\section{Compensating charge of a metal on a polar semiconductor face}

A polar face of a compound semiconductor ends in atoms of one species. If such a face is joined to a metal and the semiconductor is to be free of a macroscopic electric field, the metal must carry a definite charge per unit area. For an unstrained zinc-blende semiconductor with filled interface bonds this charge is
\begin{equation}
\sigma_M = e N_b\,\frac{4-Z}{4},
\label{eq:result}
\end{equation}
where $e>0$ is the elementary charge, $N_b$ the number of interface bonds per area and $Z$ the number of valence electrons of the terminating atom. The derivation divides the crystal into neutral units, one for each bond, and counts what is left over at the interface.

\subsection{Premises and conventions}

\begin{enumerate}
\item The semiconductor is an unstrained zinc-blende crystal. Anions have $Z_A$ valence electrons and cations $Z_C$, with $Z_A+Z_C=8$. Each atom has four bonds. A core is a nucleus with its inner shells, treated as a point charge $+Z_Ae$ or $+Z_Ce$.
\item The valence electrons of the semiconductor form localised pairs, one pair of charge $-2e$ for each bond. In the bulk the pairs have the symmetry of the crystal.
\item All atoms at the face are of one species with valence $Z$. Each of their four bonds leads either to a semiconductor atom or to the metal. The bonds to the metal are the interface bonds, and each holds a full pair.
\item The metal is a film with vacuum beyond its outer face, and the field in that vacuum is zero.
\item There are no charged defects. Charge in interface states other than the bond pairs is counted with the metal.
\end{enumerate}

The $z$ axis is normal to the interface and points from the metal into the semiconductor. All charge densities are averaged over planes parallel to the interface. A macroscopic field is the average of the resulting field over one repeat distance $L$ of the crystal along $z$.

The two electrons of an interface pair belong to both sides, so a rule is needed to divide them. The formal charge of the metal side includes \emph{one} electron of each interface pair, and the other is counted with the semiconductor. The value of $\sigma_M$ refers to this rule.

\subsection{Step 1: neutral bond units}

Divide each core charge into four equal parts and assign one part to each bond of the atom. A bond between an anion and a cation then has a quarter of each core and one electron pair. Its charge is
\begin{equation}
\frac{Z_A e}{4}+\frac{Z_C e}{4}-2e=\frac{8e}{4}-2e=0 .
\end{equation}
Every bond between two semiconductor atoms is thus a neutral unit. Since each core is used up by its four bonds, these units contain all the charge of the semiconductor, except for the core quarters and the electrons that belong to interface bonds.

\subsection{Step 2: the field of neutral units}

Take one kind of unit, repeated over the interface plane once per area $A$. Let $\rho_j(z)$ be its plane-averaged charge density and $p_{j,z}$ the $z$ component of its dipole moment. Then
\begin{equation}
\int\rho_j\,dz=0,\qquad \int z\,\rho_j\,dz=\frac{p_{j,z}}{A}.
\end{equation}
With zero field on the metal's vacuum side, Gauss's law gives the contribution of this sheet of units as
\begin{equation}
E_j(z)=\frac{1}{\varepsilon_0}\int_{-\infty}^{z}\rho_j(z')\,dz' .
\end{equation}
Because the unit is neutral, $E_j$ vanishes on both sides of the sheet. Integration by parts has no boundary term, and
\begin{equation}
\int E_j\,dz=-\frac{1}{\varepsilon_0}\int z\,\rho_j\,dz=-\frac{p_{j,z}}{\varepsilon_0A}.
\label{eq:unitfield}
\end{equation}

Deep in the crystal the same units repeat after each distance $L$. A lateral shift between repeats drops out of the plane average. Averaging the sum of all repeated fields over one period is the same as integrating the fields of the units of one period over all $z$ and dividing by $L$. The neutral units therefore contribute the macroscopic field
\begin{equation}
E_{\mathrm{units}}=-\frac{P_z}{\varepsilon_0},\qquad
P_z=\frac{1}{AL}\sum_{j}p_{j,z},
\label{eq:P}
\end{equation}
where the sum runs over the units in a volume $AL$.

Units close to the interface may be deformed, because atoms relax and electron pairs change shape there. They remain neutral, so their field still vanishes outside them. The deformation can change the potential step at the interface, but it does not change the field deep in the crystal.

\subsection{Step 3: the tetrahedral sum}

Each bond has one anion end, so the bonds can be grouped in fours around the anions. Put an anion at the origin and let $\mathbf b_1,\dots,\mathbf b_4$ be the vectors to its neighbours. With cubic lattice constant $a$ they are
\begin{equation}
\begin{aligned}
\mathbf b_1&=\tfrac a4(-1,-1,-1), & \mathbf b_2&=\tfrac a4(-1,1,1),\\
\mathbf b_3&=\tfrac a4(1,-1,1), & \mathbf b_4&=\tfrac a4(1,1,-1).
\end{aligned}
\label{eq:bonds}
\end{equation}
Each bond lies on a threefold axis of the crystal. The centroid of its pair is therefore on the bond, at $\lambda\mathbf b_i$. The tetrahedral rotations about the anion carry the four bonds into one another, so $\lambda$ is the same for all four. It measures how the pair is shared: $\lambda=1/2$ is the bond midpoint, and a smaller $\lambda$ places the pair nearer to the anion.

The anion's core quarter is at the origin and contributes no dipole moment. The cation's quarter and the pair give
\begin{equation}
\mathbf p_i=e\left(\frac{Z_C}{4}-2\lambda\right)\mathbf b_i .
\end{equation}
The choice of origin is immaterial because the unit is neutral. Adding the components in \eqref{eq:bonds} gives $\sum_i\mathbf b_i=0$, hence
\begin{equation}
\sum_{i=1}^{4}\mathbf p_i
=e\left(\frac{Z_C}{4}-2\lambda\right)\sum_{i=1}^{4}\mathbf b_i=0 .
\end{equation}
In the field-free crystal $P_z=0$ for every orientation of the face and every value of $\lambda$. The sharing of the bond charge between anion and cation does not enter the result.

\subsection{Step 4: the charge left over}

Three contributions are outside the neutral units:
\begin{itemize}
\item one core quarter, $+Ze/4$, for each interface bond;
\item one pair, $-2e$, for each interface bond;
\item the charge per area $\sigma_{\mathrm{rest}}$ of the metal atoms with all electrons that are not in interface pairs.
\end{itemize}
Their sum per area is
\begin{equation}
\sigma_{\mathrm{tot}}=eN_b\frac Z4-2eN_b+\sigma_{\mathrm{rest}} .
\label{eq:left}
\end{equation}
By the rule for dividing the interface pairs,
\begin{equation}
\sigma_M=\sigma_{\mathrm{rest}}-eN_b .
\label{eq:rule}
\end{equation}
Inserting this in \eqref{eq:left} gives
\begin{equation}
\sigma_{\mathrm{tot}}=\sigma_M+eN_b\frac{Z-4}{4}.
\label{eq:tot}
\end{equation}
The second term is the formal charge of the semiconductor side.

All of $\sigma_{\mathrm{tot}}$ lies on the metal side of a plane deep in the semiconductor. Gauss's law adds its field $\sigma_{\mathrm{tot}}/\varepsilon_0$ to that of the neutral units. The macroscopic field in the semiconductor is thus
\begin{equation}
F_z=\frac{\sigma_{\mathrm{tot}}-P_z}{\varepsilon_0}.
\label{eq:field}
\end{equation}

\subsection{Step 5: no macroscopic field}

Set $F_z=0$. The bulk units then have their field-free form, so $P_z=0$ by Step 3. Equation \eqref{eq:field} requires $\sigma_{\mathrm{tot}}=0$, and \eqref{eq:tot} becomes
\begin{equation}
\sigma_M=eN_b\frac{4-Z}{4},
\end{equation}
which is \eqref{eq:result}. An anion face with $Z=5$ requires a negative metal side, and a cation face with $Z=3$ a positive one. For $Z=4$ the compensating charge is zero.

The location of this charge follows from a second use of Gauss's law. In static equilibrium the macroscopic field inside the metal is zero, and so is the field in the vacuum beyond it. The outer face of the film therefore has no net charge, and $\sigma_M$ resides at the interface.

\subsection{Formal charge and electrons supplied}

The formal charge should not be confused with the number of electrons that the metal contributes to the bonds. From \eqref{eq:rule} and the result,
\begin{equation}
\sigma_{\mathrm{rest}}=\sigma_M+eN_b=eN_b\frac{8-Z}{4}.
\end{equation}
Starting from neutral metal atoms, the metal supplies $(8-Z)/4$ electrons to each interface pair. The terminating atom supplies the other $Z/4$, and together they make two.

For $Z=5$ the metal supplies $3/4$ of an electron per bond. One electron of the finished pair is then counted with the metal. The metal side has lost $3/4$ and is credited with 1, so its formal charge is $-e/4$ per bond. Both statements describe the same charge distribution.

\subsection{Check: summing the planes of a (111)B face}

The anion-terminated (111)B face can be treated plane by plane, without the bond units. The outward normal is $-(1,1,1)/\sqrt3$, so $z$ points along $(1,1,1)$. The projections of the bonds in \eqref{eq:bonds} on $z$ are
\begin{equation}
b_{1,z}=-\frac{\sqrt3\,a}{4},\qquad
b_{2,z}=b_{3,z}=b_{4,z}=\frac{\sqrt3\,a}{12}.
\end{equation}
Each terminating anion has one bond to the metal and three bonds to the cation plane below. Going inward, the gaps between planes alternate between $s=\sqrt3a/12$ and $l=\sqrt3a/4$. Every plane has $N_b$ atoms per area.

Place the fraction $\lambda$ of each bulk pair on its cation and $1-\lambda$ on its anion. This keeps the charge and the centroid of the pair, and by \eqref{eq:unitfield} it keeps the macroscopic field. A bulk anion has the charge $e q_A$ and a bulk cation $-e q_A$, with
\begin{equation}
q_A=Z_A-8(1-\lambda).
\end{equation}
A terminating anion holds $2(1-\lambda)$ electrons from each of its three inner bonds and one from its interface bond. Its charge is $e q_t$ with
\begin{equation}
q_t=Z_A-6(1-\lambda)-1=Z_A-7+6\lambda .
\end{equation}

Write $\sigma_M=xeN_b$. Behind the first anion plane the field is $eN_b(x+q_t)/\varepsilon_0$, over the distance $s$. Behind the following cation plane it is $eN_b(x+q_t-q_A)/\varepsilon_0$, over the distance $l$. The next anion plane restores the first value, so the pattern repeats. The average over a period is zero if
\begin{equation}
s\,(x+q_t)+l\,(x+q_t-q_A)=0 .
\end{equation}
With $s/(s+l)=1/4$ and $l/(s+l)=3/4$,
\begin{equation}
\begin{aligned}
x&=-q_t+\tfrac34q_A\\
&=-Z_A+7-6\lambda+\tfrac34Z_A-6+6\lambda\\
&=\frac{4-Z_A}{4}.
\end{aligned}
\end{equation}
The parameter $\lambda$ cancels, and the result agrees with \eqref{eq:result}.

The electrostatic potential $\phi$, measured from the first anion plane in units of $eN_bL/\varepsilon_0$ with $L=s+l$, is plotted against depth for $Z_A=5$ and fixed bulk charges. With $\sigma_M=-eN_b/4$ it returns to zero after every period, both for $\lambda=3/10$ and for $\lambda=1/2$, although the variation within a period differs. With $\sigma_M=0$ it falls by $1/4$ of this unit in each period, which is the macroscopic field that the metal's charge has to remove.

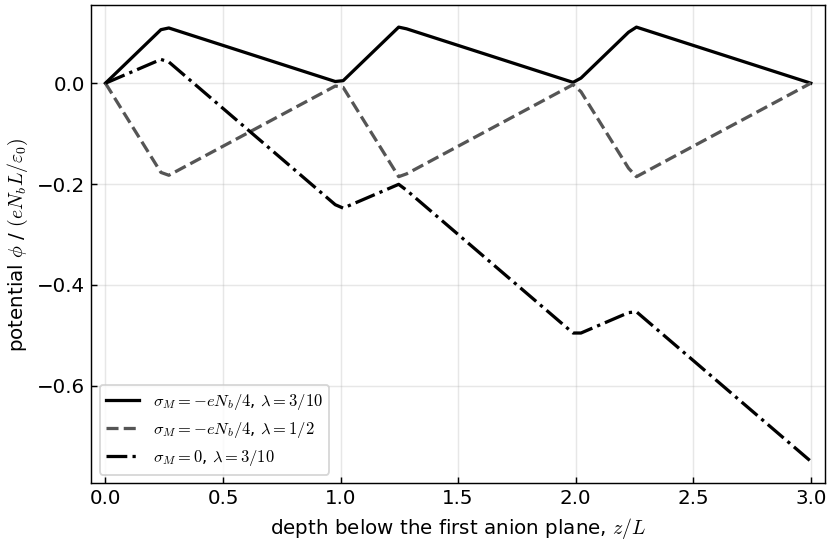

\subsection{Extension to a non-zero field}

Suppose that a uniform field $F_z$ is present in the semiconductor. It shifts cores and pairs within the neutral units, so $P_z$ is no longer zero. For a linear response with static dielectric constant $\varepsilon_r$,
\begin{equation}
P_z=\varepsilon_0(\varepsilon_r-1)F_z .
\end{equation}
Equation \eqref{eq:field} then gives $\sigma_{\mathrm{tot}}=\varepsilon_0\varepsilon_rF_z$, and with \eqref{eq:tot}
\begin{equation}
\sigma_M=eN_b\frac{4-Z}{4}+\varepsilon_0\varepsilon_rF_z .
\label{eq:withfield}
\end{equation}
A field that points from the semiconductor to the metal has $F_z<0$ and makes the metal side more negative.

\subsection{Numerical illustration: metal on As-terminated GaAs(111)B}

Consider a model interface in which every As atom of the unreconstructed face has one filled bond to the metal. Arsenic has $Z=5$. The cubic lattice constant is an assumed parameter, $a=5.7$~\AA, so the areal charges below are those of the model.

The As atoms of the face form a lattice with the primitive vectors $\tfrac a2(1,-1,0)$ and $\tfrac a2(0,1,-1)$. The area of their parallelogram is $\sqrt3a^2/4$. With one interface bond per As atom,
\begin{equation}
N_b=\frac{4}{\sqrt3\,a^2}=7.11\ \mathrm{nm^{-2}} .
\end{equation}
Without a macroscopic field the metal side carries
\begin{equation}
\sigma_M=-\frac{eN_b}{4}
=-1.78\ e\,\mathrm{nm^{-2}}
=-0.285\ \mathrm{C\,m^{-2}} .
\end{equation}
The metal supplies $3N_b/4=5.33$ electrons per $\mathrm{nm^2}$ to the interface bonds.

Now let a field of 0.01 V/nm point from the semiconductor to the metal. The static dielectric constant of GaAs at 300 K is 12.87 (compiled value, Rakita 2019). By \eqref{eq:withfield} the field adds
\begin{equation}
-\varepsilon_0\varepsilon_r|F_z|=-0.0071\ e\,\mathrm{nm^{-2}}
\end{equation}
to the charge of the metal side. In this model the addition is 0.40\,\% of the compensating charge that the polar face requires at zero field.